# The harmonic-mean read reference for 20 nm magnetic memory cells

## The problem

**Lecturer:** Take a model array of circular magnetic tunnel junctions. A cell stores its bit in the parallel state P, with mean resistance $R_P$, or in the antiparallel state AP, with mean resistance $R_{AP}$. We define the tunnel magnetoresistance ratio as $t=\mathrm{TMR}=(R_{AP}-R_P)/R_P>0$ and write $r=R_{AP}/R_P=1+t$. The entries marked as assumed in the table are parameters of the model, so the results are the model's.

| Quantity | Value | Status |
|---|---|---|
| Mean diameter $d$ | 20 nm | given |
| Number of cells $N$ | 10⁶ | given |
| Target error probability $p_*$ | 10⁻⁹ | given |
| Mean resistance–area product $\rho$ in state P | 5 Ω µm² | assumed |
| TMR $t$, the same in every cell | 1.5 | assumed |
| Relative standard deviation $s_\rho$ of the resistance–area product | 0.06 | assumed |
| Standard deviation $\sigma_d$ of the diameter | 0.8 nm | assumed |
| Read voltage $V$ | 0.1 V | assumed |

The model has three premises.

1. The junctions are ohmic and have no series resistance.
2. The diameter and the resistance–area product vary from cell to cell as independent Gaussian variables, and the resistance is taken to first order in these variations.
3. A comparator without noise or offset uses one fixed reference $R_{\mathrm{ref}}>0$ for all cells. It reports AP if the cell's resistance exceeds the reference, and P otherwise.

An error probability is therefore the probability that a cell drawn at random, in a stated state, lies on the wrong side of the reference. There are five tasks.

- **(a)** Find the mean resistances and their spreads.
- **(b)** Find the reference that gives both states the same error probability, and compare it with the midpoint of the two resistances.
- **(c)** Find the upper bound on the read margin, and the TMR or the diameter needed to reach $p_*$.
- **(d)** Find the reference that minimises the mean error probability when both states are equally likely.
- **(e)** Find the equal-error reference if the conductance, or the logarithm of the resistance, is Gaussian instead.

## (a) Why the spread is proportional

**Student:** Both states belong to the same cell, with the same error in its diameter. Why shouldn't they have the same spread in ohms?

**Lecturer:** The error multiplies the resistance. Let a cell have the resistance–area product $\rho(1+\epsilon_\rho)$ and the diameter $d(1+\epsilon_d)$. With the nominal area $A=\pi d^2/4$, its resistance in state $i$, where $i$ is P or AP, is

$$X_i=R_i\,\frac{1+\epsilon_\rho}{(1+\epsilon_d)^2},\qquad R_P=\frac{\rho}{A},\qquad R_{AP}=rR_P .$$

Premise 2 replaces this by $X_i=R_i(1+\epsilon_\rho-2\epsilon_d)$. A sum of independent Gaussian variables is Gaussian, and their variances add. Hence $X_i$ is Gaussian with mean $R_i$ and standard deviation $sR_i$, where

$$s=\sqrt{s_\rho^2+\left(\frac{2\sigma_d}{d}\right)^2}. \tag{1}$$

The two states share the relative spread $s$.

**Student:** Then the area contributes $2\sigma_d/d$ = 2 × (0.8 nm)/(20 nm) = 0.080. That raises the relative spread from $s_\rho$ = 0.06 to $s$ = 0.10, or 10 %. The means are

$R_P$ = (5 Ω µm²)/(3.14 × 10⁻⁴ µm²) = 15.9 kΩ,

$R_{AP}$ = 2.50 × 15.9 kΩ = 39.8 kΩ.

The standard deviations are $sR_P$ = 1.59 kΩ and $sR_{AP}$ = 3.98 kΩ.

## (b) The equal-error reference

**Student:** I would still put the reference halfway between the means, where each state has the same room in ohms. What is wrong with that?

**Lecturer:** A Gaussian tail depends on the distance measured in standard deviations. Define the margin of each state as the distance from its mean to the reference, in units of its own standard deviation:

$$z_P=\frac{R_{\mathrm{ref}}-R_P}{sR_P},\qquad z_{AP}=\frac{R_{AP}-R_{\mathrm{ref}}}{sR_{AP}}. \tag{2}$$

A P cell is misread if it lies above the reference, and an AP cell if it lies below. Substituting $u=(X_i-R_i)/(sR_i)$ in each Gaussian density and using its symmetry gives $p_P=Q(z_P)$ and $p_{AP}=Q(z_{AP})$, with

$$Q(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-u^2/2}\,du=\frac12\,\mathrm{erfc}\frac{z}{\sqrt2}.$$

Your midpoint is $R_M=(R_P+R_{AP})/2$ = 27.9 kΩ. It gives $z_P=t/(2s)$ = 7.50 and $z_{AP}=t/(2sr)$ = 3, so $p_P$ = 3.19 × 10⁻¹⁴ and $p_{AP}$ = 0.00135. For equally likely states the mean error probability $\bar p=(p_P+p_{AP})/2$ is 6.75 × 10⁻⁴, and all but a fraction 2.4 × 10⁻¹¹ of it comes from the AP state.

**Student:** So the reference has to move toward the narrower P distribution. Don't I need to invert the error function to find out how far?

**Lecturer:** The function $Q$ decreases strictly, so $p_P=p_{AP}$ holds if and only if $z_P=z_{AP}$. The common factor $s$ cancels from equation (2), leaving

$$\frac{R_{\mathrm{ref}}}{R_P}-1=1-\frac{R_{\mathrm{ref}}}{R_{AP}}.$$

Collecting terms gives $R_{\mathrm{ref}}(1/R_P+1/R_{AP})=2$. The solution is the harmonic mean, whatever the value of $s$:

$$\boxed{R_{\mathrm{ref}}=R_H=\frac{2R_PR_{AP}}{R_P+R_{AP}}} \tag{3}$$

To find the common margin, use $R_H/R_P=2(1+t)/(2+t)$. Subtracting 1 leaves $t/(2+t)$, and dividing by $s$ gives

$$\boxed{z=\frac{\mathrm{TMR}}{s\,(2+\mathrm{TMR})}} \tag{4}$$

**Student:** With our data the reference is

$$R_H=\frac{2\,(15.9\ \mathrm{k\Omega})(39.8\ \mathrm{k\Omega})}{55.7\ \mathrm{k\Omega}}=22.7\ \mathrm{k\Omega}.$$

It lies 6.82 kΩ above $R_P$ and 17.1 kΩ below $R_{AP}$. Each distance is $z$ = 4.29 standard deviations of its own state, so each state has the error probability $p=Q(z)$ = 9.11 × 10⁻⁶. The expected number of misread cells is $Np$ = 9.11, against $N\bar p$ = 675 at the midpoint. But how would a circuit form a harmonic mean?

**Lecturer:** It can average two currents. Taking the reciprocal of equation (3) and multiplying by $V$ gives

$$\frac{V}{R_H}=\frac12\left(\frac{V}{R_P}+\frac{V}{R_{AP}}\right).$$

At 0.1 V, two fixed resistors equal to $R_P$ and $R_{AP}$ carry 6.28 µA and 2.51 µA. Half their sum, 4.40 µA, is the reference current.

The error probabilities $p_P$ and $p_{AP}$ and their mean $\bar p$ are plotted against the reference for our cells, with $R_P$ = 15.9 kΩ, $t$ = 1.5 and $s$ = 0.10. As the reference rises, $p_P$ falls steeply while $p_{AP}$, which belongs to the wider distribution, climbs more slowly, and the curves cross at $R_H$ with the value 9.11 × 10⁻⁶. At your midpoint $R_M$ the AP errors dominate, and the mean is 74 times as large as at the crossing.

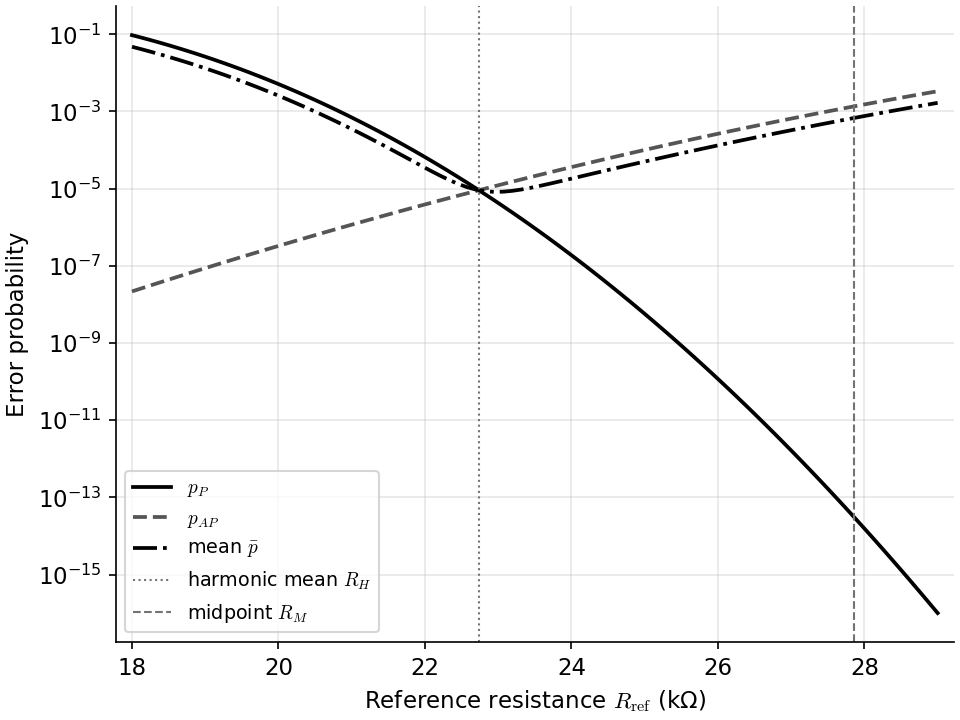

## (c) The ceiling on the margin

**Student:** At fixed $R_P$ the gap $R_{AP}-R_P$ grows without limit as the TMR rises. Why can't I get any margin I like that way?

**Lecturer:** The width $sR_{AP}$ grows along with the gap. Rewrite equation (4) as

$$z=\frac1s\left(1-\frac{2}{2+t}\right)<\frac1s. \tag{5}$$

The margin rises with $t$ and approaches $1/s$, which here is 10. In that limit $R_H$ approaches $2R_P$, which is $1/s$ standard deviations above the P mean.

Another reference cannot lift both margins above $z$. By equation (2), raising the reference from $R_H$ lowers $z_{AP}$, and lowering it lowers $z_P$. The larger of the two error probabilities is thus at least $Q(z)$, which exceeds $Q(1/s)$ = 7.62 × 10⁻²⁴ for every finite TMR.

**Student:** That floor looks suspicious. Zero resistance lies $1/s$ standard deviations below either mean, so $Q(1/s)$ is the weight that the Gaussian puts on negative resistances.

**Lecturer:** It is that weight, and any positive reference counts it among the AP errors. The floor belongs to the Gaussian premise, and part (e) gives a distribution without it. At our TMR, negative resistances make up a fraction 8.4 × 10⁻¹⁹ of the AP error probability, so they do not affect the printed digits of $p$.

**Student:** Then what does it take to reach $p_*$ = 10⁻⁹ in both states?

**Lecturer:** Solving $Q(z_*)=p_*$ numerically gives $z_*$ = 5.998. Equation (4) then requires $t=sz_*(2+t)$, so

$$t_*=\frac{2sz_*}{1-sz_*},\qquad sz_*<1. \tag{6}$$

Here $sz_*$ = 0.600, so a solution exists: $t_*$ = 3.00, a TMR of 300 %.

Alternatively, keep $t$ = 1.5 and reduce the spread to $s_*=t/[z_*(2+t)]$ = 0.0715. At fixed $\sigma_d$ and $s_\rho$, equation (1) gives the diameter

$$d_*=\frac{2\sigma_d}{\sqrt{s_*^2-s_\rho^2}},\qquad s_*>s_\rho. \tag{7}$$

The condition is met, and $d_*$ = 2 × (0.8 nm)/0.0388 = 41.2 nm. Each junction then takes 4.25 times its original area.

## (d) Equal errors and fewest errors

**Student:** You have made the two error probabilities equal, but I care about their mean. Does the harmonic mean minimise that too?

**Lecturer:** It does not, as the derivative of the mean shows:

$$\frac{d\bar p}{dR_{\mathrm{ref}}}=\frac{1}{2s\sqrt{2\pi}}\left(\frac{e^{-z_{AP}^2/2}}{R_{AP}}-\frac{e^{-z_P^2/2}}{R_P}\right).$$

At $R_H$ the exponentials are equal and $R_{AP}>R_P$, so the derivative is negative. It vanishes where $z_P^2-z_{AP}^2=2\ln r$. Put $x=R_{\mathrm{ref}}/R_P$ and $x_H=R_H/R_P=2r/(1+r)$. Equation (2) gives

$$s^2\left(z_P^2-z_{AP}^2\right)=(x-1)^2-\left(1-\frac xr\right)^2=\left(1-\frac1{r^2}\right)x\,(x-x_H).$$

Setting this equal to $2s^2\ln r$ gives a quadratic equation with one positive root,

$$x_{\min}=\frac{x_H}{2}+\sqrt{\frac{x_H^2}{4}+\frac{2s^2r^2\ln r}{r^2-1}}. \tag{8}$$

For positive $x$ the derivative is negative below this root and positive above it, so the root is the minimum. It tends to $x_H$ as $s\to0$.

**Student:** That puts the reference at $x_{\min}R_P$ = 23.0 kΩ, which is 1.1 % above $R_H$. The error probabilities become $p_P$ = 4.56 × 10⁻⁶ and $p_{AP}$ = 1.19 × 10⁻⁵. Their mean, 8.25 × 10⁻⁶, is 9.4 % lower than before. Why would I keep the harmonic mean?

**Lecturer:** It gives the lowest error probability for the least favourable stored data. If a fraction $q$ of the cells is in state P, the error probability is $qp_P+(1-q)p_{AP}$. At $R_H$ this equals $p$ for every $q$. At any other reference one of the two probabilities exceeds $p$, as part (c) showed. With your optimum, an array written entirely to AP has 11.9 expected misreads instead of 9.11.

## (e) The Gaussian premise

**Student:** My last objection is to premise 2. Resistance is inversely proportional to area, so if a Gaussian area were the sole source of variation, the conductance would be Gaussian. Does the harmonic mean survive that?

**Lecturer:** Take it as a second model, with Gaussian conductances of mean $G_i=1/R_i$ and the same relative spread $s$. The $R_i$ now denote nominal resistances. The comparator reports P when the conductance exceeds $G_{\mathrm{ref}}=1/R_{\mathrm{ref}}$, so

$$z_P=\frac{G_P-G_{\mathrm{ref}}}{sG_P},\qquad z_{AP}=\frac{G_{\mathrm{ref}}-G_{AP}}{sG_{AP}}.$$

Equating the margins gives $G_{\mathrm{ref}}=2G_PG_{AP}/(G_P+G_{AP})$, whose reciprocal is your midpoint $R_M$. The common margin is $(G_P-G_{AP})/[s(G_P+G_{AP})]$, which reduces to equation (4) again. Using $R_H$ in this model would give $z_P=t/(2sr)$ and $z_{AP}=t/(2s)$, and hence the mean error probability 6.75 × 10⁻⁴.

**Student:** So the reference changes while the ceiling stays. Which distribution removes the ceiling?

**Lecturer:** Take a third model, in which $\ln(X_i/R_i)$ is Gaussian with mean zero and standard deviation $s$. The margins are $z_P=\ln(R_{\mathrm{ref}}/R_P)/s$ and $z_{AP}=\ln(R_{AP}/R_{\mathrm{ref}})/s$. They are equal at the geometric mean $\sqrt{R_PR_{AP}}$, where $z=(\ln r)/(2s)$, and this grows without bound as the TMR rises.

| Gaussian quantity | Equal-error reference | Value (kΩ) | Margin | Error probability |
|---|---|---|---|---|
| Resistance | harmonic mean | 22.7 | 4.29 | 9.11 × 10⁻⁶ |
| Conductance | arithmetic mean | 27.9 | 4.29 | 9.11 × 10⁻⁶ |
| Logarithm of resistance | geometric mean | 25.2 | 4.58 | 2.31 × 10⁻⁶ |

**Student:** With a standard Gaussian variable $\xi$, the three models have $X_i/R_i=1+s\xi$, $1/(1-s\xi)$ and $e^{s\xi}$. They agree to first order in $s\xi$, yet they give three different references.

**Lecturer:** The first-order spread therefore does not fix the reference, and the shape of the distribution has to be specified as well. Under premises 1 to 3, our 20 nm cells with $s$ = 10 % have equal error probabilities of 9.11 × 10⁻⁶ at $R_H$ = 22.7 kΩ. Each state has a margin of 4.29 standard deviations, and no finite TMR brings that common margin up to $1/s$ = 10.